# Gauge freedom of the Drago–Wayland E and C parameters

## The equation and a model

**Student:** The Drago–Wayland equation gives boron trifluoride two numbers and ammonia two numbers. If I have enough enthalpies, why can't I just solve for them?

**Lecturer:** Because the equations have a four-parameter family of solutions, however many enthalpies you add. Let us first fix what is being solved. Take $m\ge2$ acids, labelled $i$, and $n\ge2$ bases, labelled $j$. Each pair forms a one-to-one adduct, all at one temperature and in one phase. Let $h_{ij}$ be $-\Delta H$ of adduct formation divided by 1 kJ/mol, so that a larger $h_{ij}$ means a more exothermic reaction. The equation $-\Delta H=E_AE_B+C_AC_B$ then reads

$$h_{ij}=E_ie_j+C_ic_j=a_i^Tb_j,\qquad a_i=\begin{pmatrix}E_i\\C_i\end{pmatrix},\quad b_j=\begin{pmatrix}e_j\\c_j\end{pmatrix}.\tag{1}$$

Capital $E$ and $C$ belong to acids, small $e$ and $c$ to bases, and all are real numbers of either sign. We call the first product the electrostatic term and the second the covalent term. By the order of two bases toward an acid we mean the order of their values of $h$.

**Student:** And what do you claim?

**Lecturer:** Three things. The table of the $h_{ij}$ has rank at most two. When its rank is two, the parameters are determined up to an invertible $2\times2$ matrix, so four of them must be fixed by convention; such a convention is called a gauge. Finally, two bases change order at a definite value of $C_i/E_i$.

**Student:** I want numbers to try that on.

**Lecturer:** Take a model with three acids and three bases. Acid F stands for BF₃, base 1 for ammonia and base 2 for dimethyl ether; acids P and Q and base 3 are unnamed partners. All twelve parameters are assumed round values, so the numbers that follow belong to the model and are not data on these molecules.

| Acid | $E$ | $C$ | Base | $e$ | $c$ |
|---|---|---|---|---|---|
| P | 8 | 0.5 | 1 | 4 | 12 |
| Q | 4 | 3 | 2 | 5 | 4 |
| F | 10 | 3 | 3 | 3 | 6 |

Equation (1) turns them into this table of $-\Delta H$ in kJ/mol.

| Acid | Base 1 | Base 2 | Base 3 |
|---|---|---|---|
| P | 38 | 42 | 27 |
| Q | 52 | 32 | 30 |
| F | 76 | 62 | 48 |

## First route: a change of basis in the column space

**Lecturer:** Collect the $h_{ij}$ in an $m\times n$ matrix $\mathsf H$. Let the $a_i^T$ be the rows of an $m\times2$ matrix $A$, and the $b_j^T$ the rows of an $n\times2$ matrix $B$. Then (1) is

$$\mathsf H=AB^T.\tag{2}$$

Column $j$ of $\mathsf H$ is $e_j$ times the first column of $A$ plus $c_j$ times the second. All columns of $\mathsf H$ therefore lie in the span of two vectors, and the rank is at most two.

**Student:** At most two is not two.

**Lecturer:** It takes one more premise. The rank of a product cannot exceed that of either factor, so if all acid vectors, or all base vectors, lie on one line through the origin, the rank is at most one. If instead two acid vectors are linearly independent and two base vectors are too, their $2\times2$ block of $\mathsf H$ is a product of two invertible matrices, and the rank is two. We call such a table nondegenerate and assume it from here on.

Now take any invertible real $2\times2$ matrix $M$, write $M^{-T}$ for the transpose of its inverse, and change all acids and all bases together:

$$a_i'=Ma_i,\qquad b_j'=M^{-T}b_j.\tag{3}$$

**Student:** For a rotation I believe nothing happens. But a stretch or a shear changes scalar products.

**Lecturer:** Here the two vectors are acted on by different matrices, chosen to cancel:

$$a_i'^{\,T}b_j'=a_i^TM^TM^{-T}b_j=a_i^Tb_j.$$

Every enthalpy is unchanged. Your rotation is the special case $M^{-T}=M$.

**Student:** That shows these changes are harmless. There could be others, perhaps nonlinear ones, and then four conditions would not suffice.

**Lecturer:** Suppose a second parameter set gives the same table, $\mathsf H=A'B'^T$, and assume nothing about how it was obtained. The column space of $\mathsf H$ has dimension two and lies in the span of the two columns of $A$. So those columns are a basis of it. By the same argument the columns of $A'$ are a basis of the same plane. Two bases of a vector space are related by a unique invertible matrix, which we name $M^T$, so that $A'=AM^T$. Row by row, that is $a_i'=Ma_i$. Subtracting the two factorisations gives

$$A\,(M^TB'^T-B^T)=0.$$

The columns of $A$ are independent, so the bracket vanishes. Hence $B'=BM^{-1}$, which row by row is $b_j'=M^{-T}b_j$. Thus (3) contains every solution, and the solutions correspond one to one to the invertible matrices $M$.

**Student:** And $M$ has four entries.

**Lecturer:** Yes, and the invertible matrices form an open set in the four-dimensional space of those entries. By the implicit function theorem, three smooth conditions with independent gradients leave a curve of solutions. Four well-chosen conditions leave one. Take two acids P and Q with independent vectors, and form the matrix $G=(a_P\;\,a_Q)$ with these as columns. Prescribe any invertible $G'$ as their new values. Then $MG=G'$ has the single solution $M=G'G^{-1}$, and (3) fixes every other parameter.

**Student:** Then I shall fix the two parameters of BF₃ and the two of ammonia. That is four.

**Lecturer:** Those four are not independent conditions, because they must reproduce the enthalpy of that very adduct. For nonzero $a_i$ and $b_j$, put $u=(-c_j,e_j)^T$ and $v=(-C_i,E_i)^T$, so that $u^Tb_j=0$ and $v^Ta_i=0$. With $I$ the unit matrix and $t$ a real number, consider

$$M=I+t\,uv^T,\qquad \det M=1+t\,h_{ij}.$$

It satisfies $Ma_i=a_i$ and $M^Tb_j=b_j$. For every $t$ with nonzero determinant, your four numbers stay put while other parameters move. One freedom has survived.

**Student:** All right. Where do the bases change order?

**Lecturer:** Subtract (1) for bases 1 and 2. With $r_i=C_i/E_i$, and provided $E_i\ne0$ and $c_1\ne c_2$,

$$h_{i1}-h_{i2}=a_i^T(b_1-b_2)=E_i\,(c_1-c_2)\,(r_i-r^*),\tag{4}$$

where

$$r^*=-\frac{e_1-e_2}{c_1-c_2}.\tag{5}$$

The bases tie when the acid vector is perpendicular to $b_1-b_2$, that is, at $C_i/E_i=r^*$. Two acids with positive $E_i$ whose ratios lie on opposite sides of $r^*$ put the bases in opposite orders. If $c_1=c_2$, the difference is $E_i(e_1-e_2)$, and all acids with positive $E_i$ agree on the order.

In the model $r^*$ is 0.125. Acid F has the larger ratio 0.300 and favours base 1, the model ammonia, by 14 kJ/mol. Acid P has the smaller ratio 0.0625 and favours base 2, the model ether, by 4 kJ/mol.

**Student:** But (5) is built from the parameters you have just declared arbitrary. How can it mean anything?

**Lecturer:** Its value does depend on the gauge. From the first part of (3), an acid's ratio becomes

$$r'=\frac{M_{21}+M_{22}\,r}{M_{11}+M_{12}\,r},\tag{6}$$

provided the denominator is not zero. The vector $(1,r^*)^T$ is perpendicular to $b_1-b_2$. Since (3) preserves the scalar product, its image under $M$ is perpendicular to $b_1'-b_2'$. So $r^*$ obeys (6) as well. The threshold moves together with the acids, and the whole product in (4) keeps its value.

Try the shear with $M_{11}=M_{22}=1$, $M_{12}=0$ and $M_{21}=k$. It gives

$$E_i'=E_i,\quad C_i'=C_i+kE_i,\quad e_j'=e_j-kc_j,\quad c_j'=c_j,$$

and adds $k$ to every ratio, so the threshold can be put at any real value. Choosing $k$ = 0.25, we find:

| Quantity | Original gauge | Sheared gauge |
|---|---|---|
| $C_F$ | 3 | 5.50 |
| $e_1$ | 4 | 1 |
| $e_2$ | 5 | 4 |
| $r_F$ | 0.300 | 0.550 |
| $r^*$ | 0.125 | 0.375 |
| $E_Fe_1$ | 40 | 10 |
| $C_Fc_1$ | 36 | 66 |
| $h_{F1}$ | 76 | 76 |

**Student:** So the covalent term of the model BF₃–ammonia adduct went from 47.4 to 86.8 percent of the total, from less than half to more than half, with the same enthalpies. Would demanding positive parameters prevent that?

**Lecturer:** No. All twelve parameters are positive in both gauges. In general, finitely many strictly positive parameters stay positive for every $M$ close enough to $I$, by continuity, so all four freedoms remain. The enthalpies do not determine the split into the two terms.

As the shear parameter $k$ grows from zero, the original gauge, the plot follows the two terms of the model BF₃–ammonia adduct, with $E_F$ = 10 and $c_1$ = 12 unchanged. The covalent term gains exactly what the electrostatic term loses, so their sum stays at 76 kJ/mol. All twelve parameters remain positive until $k$ reaches $e_1/c_1$ = 0.333, where the electrostatic term vanishes and the whole enthalpy counts as covalent.

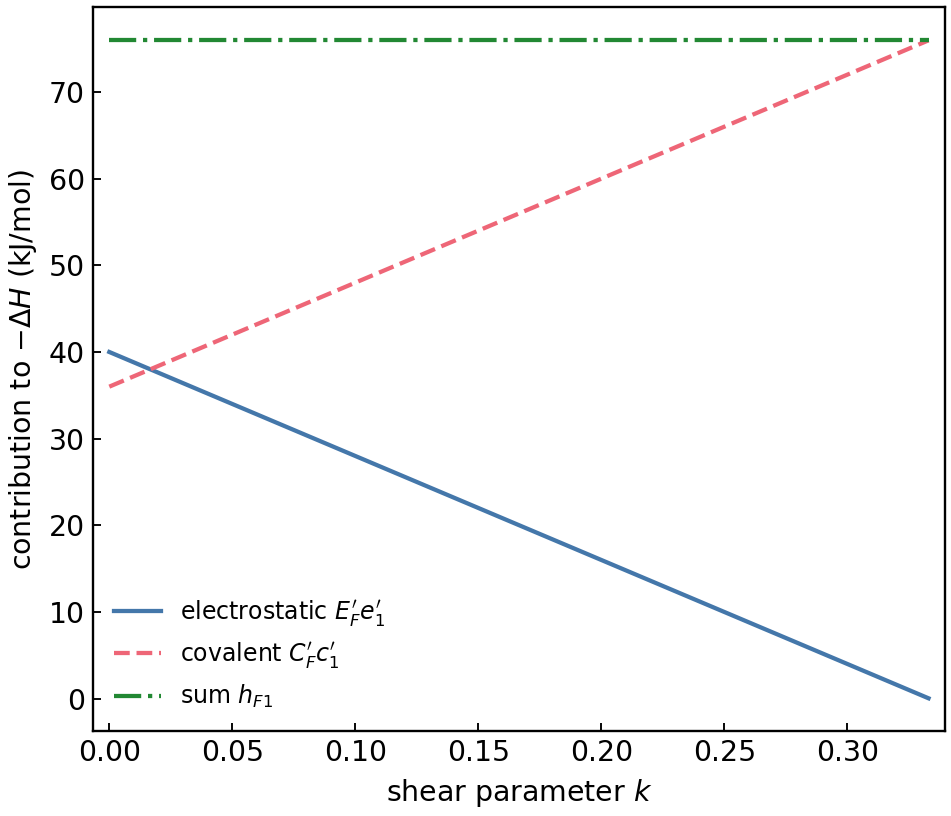

## Second route: elimination from the table

**Student:** I still distrust the argument about column spaces. It started from parameters that somebody had already found. Suppose I have nothing but the table.

**Lecturer:** Then we treat (1) as a set of scalar equations and solve them one at a time, using nothing from the first route. Select two acids P and Q and two bases 1 and 2 for which

$$D=h_{P1}h_{Q2}-h_{P2}h_{Q1}\ne0.\tag{7}$$

For each acid define two numbers $x_i$ and $y_i$ by

$$h_{i1}=x_ih_{P1}+y_ih_{Q1},\qquad h_{i2}=x_ih_{P2}+y_ih_{Q2}.\tag{8}$$

Cramer's rule gives them in terms of enthalpies:

$$x_i=\frac{h_{i1}h_{Q2}-h_{i2}h_{Q1}}{D},\qquad y_i=\frac{h_{P1}h_{i2}-h_{P2}h_{i1}}{D}.\tag{9}$$

Now suppose (1) has a solution, and give four of its unknowns short names: $E_P=\alpha$, $C_P=\beta$, $E_Q=\gamma$, $C_Q=\delta$. Put $W=\alpha\delta-\beta\gamma$. Inserting (1) in (7) and multiplying out gives

$$D=W\,(e_1c_2-e_2c_1),$$

so neither factor is zero.

**Student:** You have named four unknowns. You haven't shown that they are free.

**Lecturer:** We shall express all the others through them and see whether any equation is left to determine them. Rows P and Q of the table give two equations for each base,

$$\alpha e_j+\beta c_j=h_{Pj},\qquad\gamma e_j+\delta c_j=h_{Qj}.$$

Since $W\ne0$, their unique solution is

$$e_j=\frac{\delta h_{Pj}-\beta h_{Qj}}{W},\qquad c_j=\frac{\alpha h_{Qj}-\gamma h_{Pj}}{W}.\tag{10}$$

Columns 1 and 2 give two equations for each acid,

$$E_ie_1+C_ic_1=h_{i1},\qquad E_ie_2+C_ic_2=h_{i2}.$$

Their determinant is $e_1c_2-e_2c_1\ne0$, so they too have a unique solution. It is

$$E_i=x_i\alpha+y_i\gamma,\qquad C_i=x_i\beta+y_i\delta,\tag{11}$$

because substituting (11) turns the left sides into the right sides of (8).

**Student:** That leaves all the entries outside those two rows and two columns. Surely they determine $\alpha$, $\beta$, $\gamma$ and $\delta$.

**Lecturer:** Insert (10) and (11) in one of them:

$$W\,(E_ie_j+C_ic_j)=(x_i\alpha+y_i\gamma)(\delta h_{Pj}-\beta h_{Qj})+(x_i\beta+y_i\delta)(\alpha h_{Qj}-\gamma h_{Pj}).$$

The coefficient of $x_ih_{Qj}$ is $-\alpha\beta+\beta\alpha=0$, and that of $y_ih_{Pj}$ is $\gamma\delta-\delta\gamma=0$. The coefficients of $x_ih_{Pj}$ and $y_ih_{Qj}$ are both $W$. After division by $W$, the remaining equations read

$$h_{ij}=x_ih_{Pj}+y_ih_{Qj}.\tag{12}$$

All four constants have cancelled. If the table violates (12), there is no solution. If it obeys (12), then any four constants with $W\ne0$ give a solution through (10) and (11), and each solution arises from one such choice.

**Student:** And the rank?

**Lecturer:** Equation (12) says that every row is a combination of rows P and Q, which are independent by (7). The rank is two. We can also count. In the reference rows and columns (12) holds by the definition of $x_i$ and $y_i$, and it determines each of the other $(m-2)(n-2)$ entries. The number of enthalpies that can be chosen independently is therefore

$$mn-(m-2)(n-2)=2(m+n)-4,$$

against $2(m+n)$ parameters. A new acid or base adds two independent enthalpies and two unknowns, so the deficit stays at four.

In the model, (7) gives $D$ = −968, and (9) gives $x_F$ = 0.818 and $y_F$ = 0.864. From the other eight entries, (12) then gives 48 kJ/mol for the adduct of F with base 3, which is the ninth.

**Student:** That is circular. You generated the table from (1).

**Lecturer:** For this table it checks the algebra. For a table obtained in some other way, it decides whether (1) can hold, before any parameter is chosen.

**Student:** I haven't seen an inverse transpose on this route yet.

**Lecturer:** Arrange the four constants in a matrix. Equation (11) and the pair of equations that led to (10) become

$$a_i=G\begin{pmatrix}x_i\\y_i\end{pmatrix},\qquad G^Tb_j=\begin{pmatrix}h_{Pj}\\h_{Qj}\end{pmatrix},\qquad G=\begin{pmatrix}\alpha&\gamma\\\beta&\delta\end{pmatrix}.$$

The two explicit column vectors are fixed by the table. Make a second choice $G'$ and eliminate them:

$$a_i'=G'G^{-1}a_i,\qquad b_j'=G'^{-T}G^Tb_j=(G'G^{-1})^{-T}b_j.$$

This is (3) with $M=G'G^{-1}$, and $M$ runs through all invertible matrices as $G'$ does. Here the transformation law comes out of the general solution.

**Student:** Can you get the change of order without going back to (4)?

**Lecturer:** Let $s_i=h_{i1}-h_{i2}$ be the preference of acid $i$ for base 1. Subtracting the two equations (8) gives

$$s_i=x_is_P+y_is_Q,\tag{13}$$

which contains enthalpies and no gauge constants. By (12), the same relation holds for any other pair of bases. If $s_P$ and $s_Q$ are not both zero, which (7) guarantees for our pair, a tie requires $(x_i,y_i)$ to be a multiple of $(s_Q,-s_P)$. By (11), a tying acid with $E_i\ne0$ has

$$\frac{C_i}{E_i}=\frac{\beta s_Q-\delta s_P}{\alpha s_Q-\gamma s_P}.\tag{14}$$

On the other hand, (10) gives

$$e_1-e_2=\frac{\delta s_P-\beta s_Q}{W},\qquad c_1-c_2=\frac{\alpha s_Q-\gamma s_P}{W}.$$

So the right side of (14) is $-(e_1-e_2)/(c_1-c_2)$, which is (5). Since (13) is linear in $x_i$ and $y_i$, the preference changes sign across the line of ties.

In the model $s_P$ is −4 and $s_Q$ is 20, and (13) gives 14 for $s_F$. With the assumed parameters of P and Q, (14) gives 0.125, as before. With $\alpha=\delta=1$ and $\beta=\gamma=0$, the parameters of each base are simply its enthalpy entries with P and Q. The threshold is then $-s_P/s_Q$ = 0.200, and the ratio of F is $y_F/x_F$ = 1.06. In all three gauges, F favours the model ammonia over the model ether by the same amount.

## What each route assumes

**Student:** The conclusions agree. Did the two routes start from the same premises?

**Lecturer:** They share the form (1): two products and no additional term, real parameters, and one vector per acid or base that is the same for every partner. They also share the conditions for writing the threshold as a ratio, $E_i\ne0$ and $c_1\ne c_2$ in the gauge being used. Neither uses the words electrostatic and covalent in any step.

The first route assumes that a factorisation (2) of the whole table exists, and that the acid vectors and the base vectors each span the plane. Its tool is the uniqueness of the matrix relating two bases of a vector space. It needs no reference compounds to classify the solutions; they enter when a gauge is fixed.

The second route assumes a block of four enthalpies with $D\ne0$, and known entries throughout the two reference rows and the two reference columns. Its tool is Cramer's rule. It does not need the existence of a solution as a premise, because it delivers the criterion (12) for it. Entries outside the reference rows and columns may be missing, and if (1) holds, (12) supplies them.

**Student:** Is $D\ne0$ weaker than being nondegenerate?

**Lecturer:** For a complete table obeying (1) they are equivalent, since a matrix of rank at most two has rank two if and only if some $2\times2$ minor is nonzero.

**Student:** And do you need that premise at all?

**Lecturer:** Yes. Let all base vectors be multiples of one vector $b$, and take three acids, the first two with independent vectors. Add to the third acid's vector any nonzero vector perpendicular to $b$. No enthalpy changes. Yet no $M$ produces this change, because an $M$ that leaves the first two acids fixed is the unit matrix. Such a table has freedoms beyond (3).

For a nondegenerate table, (3) is the whole freedom. A function of the parameters is then determined by the enthalpies if and only if it is unchanged by (3). The enthalpy of each adduct and the order of two bases toward a given acid pass that test. The individual $E$ and $C$ values, the covalent share of an enthalpy and the numerical value of $r^*$ acquire definite values once the gauge is stated.